Emptying time of vias beneath a shared vapour boundary layer

Lecturer: Take an infinite periodic array of identical straight holes in a wafer, closed at the floor, each of depth H. One hole has open area a, and one repeating cell of the wafer surface has area A. The open-area fraction is f = a/A. All holes are full at time t = 0, and we want the time t_e at which their menisci reach the floor.

Student: The holes could be long trenches or round vias. Doesn't the shape enter?

Lecturer: The derivation uses the open area and the depth. "Straight" means that the cross-section is the same at every depth, and that is the property we need. The premises are these:

(a) The liquid has constant density ρ and leaves by evaporation alone.
(b) Each meniscus is flat, spans the whole cross-section and leaves no liquid on the wall above it.
(c) The vapour density at the meniscus is c_sat at every depth. There is no vapour-pressure lowering, and the temperature is uniform and constant.
(d) Above the wafer lies a still gas layer of thickness δ. At its top the vapour density is held at c_inf, with c_inf < c_sat.
(e) The vapour is dilute: its transport is diffusion with constant diffusivity D, bulk flow of the gas is neglected, and c_sat is neglected against ρ.
(f) The vapour profile is steady for each position of the meniscus, from t = 0 onwards.
(g) The spreading resistance at the mouths is neglected. I will say exactly what that means when we reach the mouth.

Vapour densities are masses per volume of gas. The depth of the meniscus below the mouth is z. The flux J is the vapour mass leaving a hole per open area and time, counted positive outwards.

Student: Then start inside the hole. The vapour density may vary across it, so why may you treat it as one-dimensional?

Lecturer: Average it over the cross-section. Let s be the distance below the mouth and c̄(s) the average at that depth. Vapour moves outwards, towards smaller s, so the flux averaged over the cross-section is D dc̄/ds. The derivative of the average equals the average of the derivative because the cross-section doesn't change with s.

The walls pass no vapour, and by premise (f) none accumulates. The same flux J therefore crosses every depth, and c̄ is linear in s. It equals c_sat at s = z. Call its value at the mouth c_m. Then

J = D (c_sat − c_m)/z.   (1)

Student: At the start z is zero. Doesn't (1) give an infinite flux?

Lecturer: It would if c_m were fixed below c_sat. But c_m is an unknown that adjusts. Write (1) as

J z/D = c_sat − c_m.   (2)

At z = 0 this says c_m = c_sat, with J still to be found. The gas layer supplies the second condition.

Student: In that layer the vapour fans out from each mouth over the land between the holes. That isn't one-dimensional either.

Lecturer: Average again, this time over the whole cell area A at height y above the wafer. In a periodic array, whatever leaves through one side of a cell enters through the opposite side, so the net exchange between cells is zero. The land passes no vapour. Hence the mass a J that leaves the mouth per unit time crosses every height of the cell, and the flux per cell area is

a J/A = f J.   (3)

The cell average is therefore linear in y. It falls from a value c_0 at the wafer plane to c_inf at the top, so

f J = D (c_0 − c_inf)/δ.   (4)

Student: Now you have c_0 and c_m. One is an average over the mouth and land, the other over the mouth alone.

Lecturer: Their difference, c_m − c_0, is the drop in vapour density that drives the spreading. Premise (g) sets it to zero, so c_0 = c_m. Equation (4) becomes

J f δ/D = c_m − c_inf.   (5)

Add (2) and (5). The unknown c_m cancels:

J (z + f δ)/D = c_sat − c_inf.

With Δc = c_sat − c_inf, the flux out of each hole is

J = D Δc/(z + f δ).   (6)

Student: Two diffusion paths in series should have the total length z + δ. Why does the second length shrink to f δ?

Lecturer: Their areas differ. A path of length L and area S carries a mass per time D S/L for each unit of density difference, so its resistance is L/(D S). The hole has resistance z/(D a). The layer above one cell has resistance δ/(D A), which equals f δ/(D a). Their sum is

z/(D a) + f δ/(D a) = (z + f δ)/(D a).

The mass per time is Δc divided by this sum. Dividing by a once more gives (6). The sum z + δ belongs to f = 1, where the mouths occupy the whole surface.

Student: So f measures what fraction of the wafer surface is open.

Lecturer: Yes. Each hole has the layer area A = a/f at its disposal. At fixed a and δ, a smaller f means a larger layer area for each hole and a smaller layer resistance per hole.

Student: Now the meniscus moves. Is the evaporated mass simply ρ times its speed?

Lecturer: Let the meniscus sink by dz. Per open area, liquid of mass ρ dz disappears. The freed space fills with gas that holds vapour of mass c_sat dz at the meniscus. The rest diffuses away, so

J = (ρ − c_sat) dz/dt.

Premise (e) drops c_sat against ρ:

ρ dz/dt = J.   (7)

Insert (6):

ρ dz/dt = D Δc/(z + f δ).   (8)

Multiply by (z + f δ) dt/ρ to separate the variables:

(z + f δ) dz = (D Δc/ρ) dt.   (9)

The left side runs from z = 0 to the current depth z, the right side from 0 to t. Both integrals are elementary:

z²/2 + f δ z = D Δc t/ρ.   (10)

At the floor z = H, and solving for the time gives the result:

t_e = ρ (H²/2 + f δ H)/[D (c_sat − c_inf)].   (11)

Student: The two terms look like two separate drying times. Are they?

Lecturer: Each has its own meaning. Without the gas layer, δ = 0, the first term remains:

t_hole = ρ H²/(2 D Δc).

For the second term, suppose the holes offered no resistance. Then the full difference Δc would lie across the layer, which would carry D Δc/δ per wafer area. The liquid stored per wafer area is f ρ H. The time to carry it off is

t_layer = f ρ H/(D Δc/δ) = ρ f δ H/(D Δc).

This is the second term of (11). The times add because the resistances add at each depth and the integral over depth is linear in the resistance.

Student: If the times add, can I take the meniscus speed as constant and halve t_e to find when the holes are half empty?

Lecturer: Put z = H/2 into (10):

t_half = ρ (H²/8 + f δ H/2)/(D Δc).

Compare it with half the emptying time:

t_e/2 − t_half = ρ H²/(8 D Δc) > 0.

The upper half therefore empties in less than half the total time. The speed in (8) falls as z grows, because the gas path inside the hole lengthens.

Student: Can you give the depth at any time?

Lecturer: Equation (10) is a quadratic in z. Its root that starts from zero is

z(t) = √(f²δ² + 2 D Δc t/ρ) − f δ.   (12)

The mouth density follows from (5) and (6):

c_m = c_inf + Δc f δ/(z + f δ).   (13)

It starts at c_sat and falls as the menisci sink. At z = f δ it lies halfway between c_sat and c_inf, and the hole and the layer then have equal resistance.

Student: You assumed that all menisci sink together. Suppose one hole starts with its meniscus at depth h while the others are full. Does it run away from the rest?

Lecturer: Add the premise that this single hole sees the same mouth density c_m as the others and doesn't alter it. Let its meniscus be at depth z₁. Equations (1) and (7), applied to both kinds of hole, give

ρ z₁ dz₁/dt = D (c_sat − c_m) = ρ z dz/dt.

The left and right sides are ρ/2 times the time derivatives of z₁² and z². Their difference therefore stays constant, and the initial depths fix it:

z₁² = z² + h².   (14)

The lead is

z₁ − z = h²/(z₁ + z).

The denominator grows as both menisci sink, so the lead shrinks. The odd hole doesn't run away.

Student: I still object to the steady profile. The meniscus moves all the time, so the vapour density must change too.

Lecturer: It does change, and premise (f) drops the storage term that belongs to this change. The cell average c in the gas layer obeys

∂c/∂t = D ∂²c/∂y².

Measure time as τ = t/t_e and height as η = y/δ:

[δ²/(D t_e)] ∂c/∂τ = ∂²c/∂η².

The storage term carries the factor δ²/(D t_e). Inside the hole the same scaling with H in place of δ gives H²/(D t_e). We can evaluate both factors once we have numbers.

Student: Then take water in through-silicon vias 50 µm deep, at an open-area fraction of 0.02. They are still closed at the floor.

Lecturer: The depth and the open fraction are given. For the rest I use a model of water drying in still gas, with these assumed parameters:

liquid density ρ = 1000 kg/m³
vapour diffusivity D = 0.25 cm²/s
vapour density at the meniscus c_sat = 0.02 kg/m³
vapour density above the layer c_inf = 0.01 kg/m³
layer thickness δ = 1 mm

The driving difference is Δc = 0.0100 kg/m³. The layer acts on each via like an extra gas path of length f δ = 20 µm.

The two parts of the emptying time are

t_hole = 5 s,
t_layer = 4 s.

Their sum is the emptying time from (11):

t_e = 9 s.

Student: And if I had used z + δ for the path?

Lecturer: You would have found 205 s, which is 22.8 times the result of (11). That is the time for f = 1 with the same depth and layer.

Student: When are the vias half empty?

Lecturer: After 3.25 s. The lower half takes the remaining 5.75 s.

Student: And the odd via? Let it start with its meniscus 10 µm down.

Lecturer: By (14), it reaches the floor when the others stand at depth √(H² − h²). They then have 1.01 µm of liquid left, and they finish 0.281 s later. The initial lead of 10 µm has shrunk to that remaining depth.

Student: Now the factors for the steady profile.

Lecturer: In the layer, δ²/(D t_e) = 0.00444. In the via, H²/(D t_e) = 1.11 × 10⁻⁵. Both are below one hundredth. The ratio dropped in (7) is c_sat/ρ = 2.00 × 10⁻⁵.

Student: So the answer of 9 s belongs to this model, with its assumed layer and vapour densities.

Lecturer: Yes, and to premises (a) to (g). Within them, (11) also shows how the time responds to a change. At fixed f and δ, doubling H multiplies t_hole by four and t_layer by two. At fixed H, doubling either f or δ doubles t_layer and leaves t_hole unchanged. For the model vias, doubling the depth gives 4 t_hole + 2 t_layer = 28 s.

The depth H is varied in the plot of t_e and its two parts, with f = 0.02, δ = 1 mm and the model's ρ, D and vapour densities held fixed. The two parts are equal at H = 2 f δ = 40 µm. In shallower holes t_layer is the larger part, in deeper ones t_hole, and the curve of t_e steepens from one to the other.

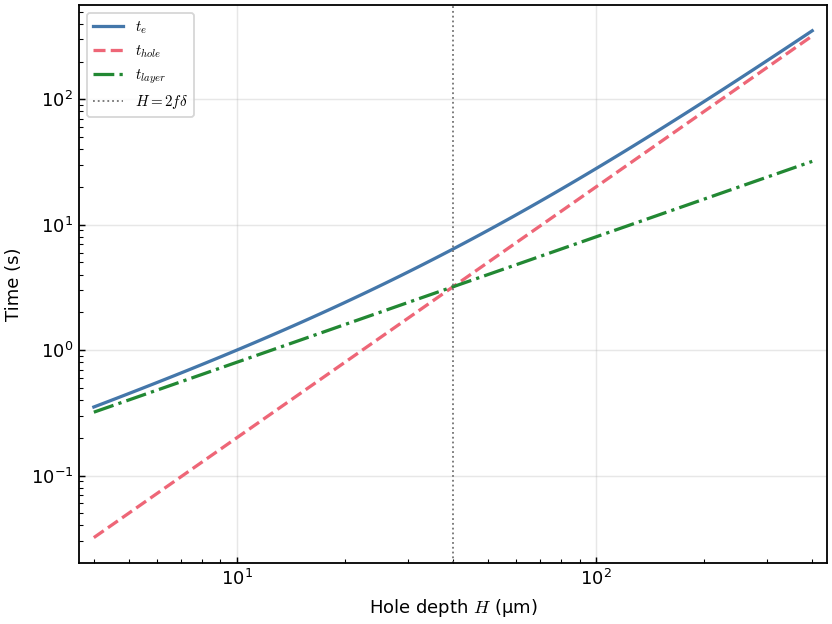

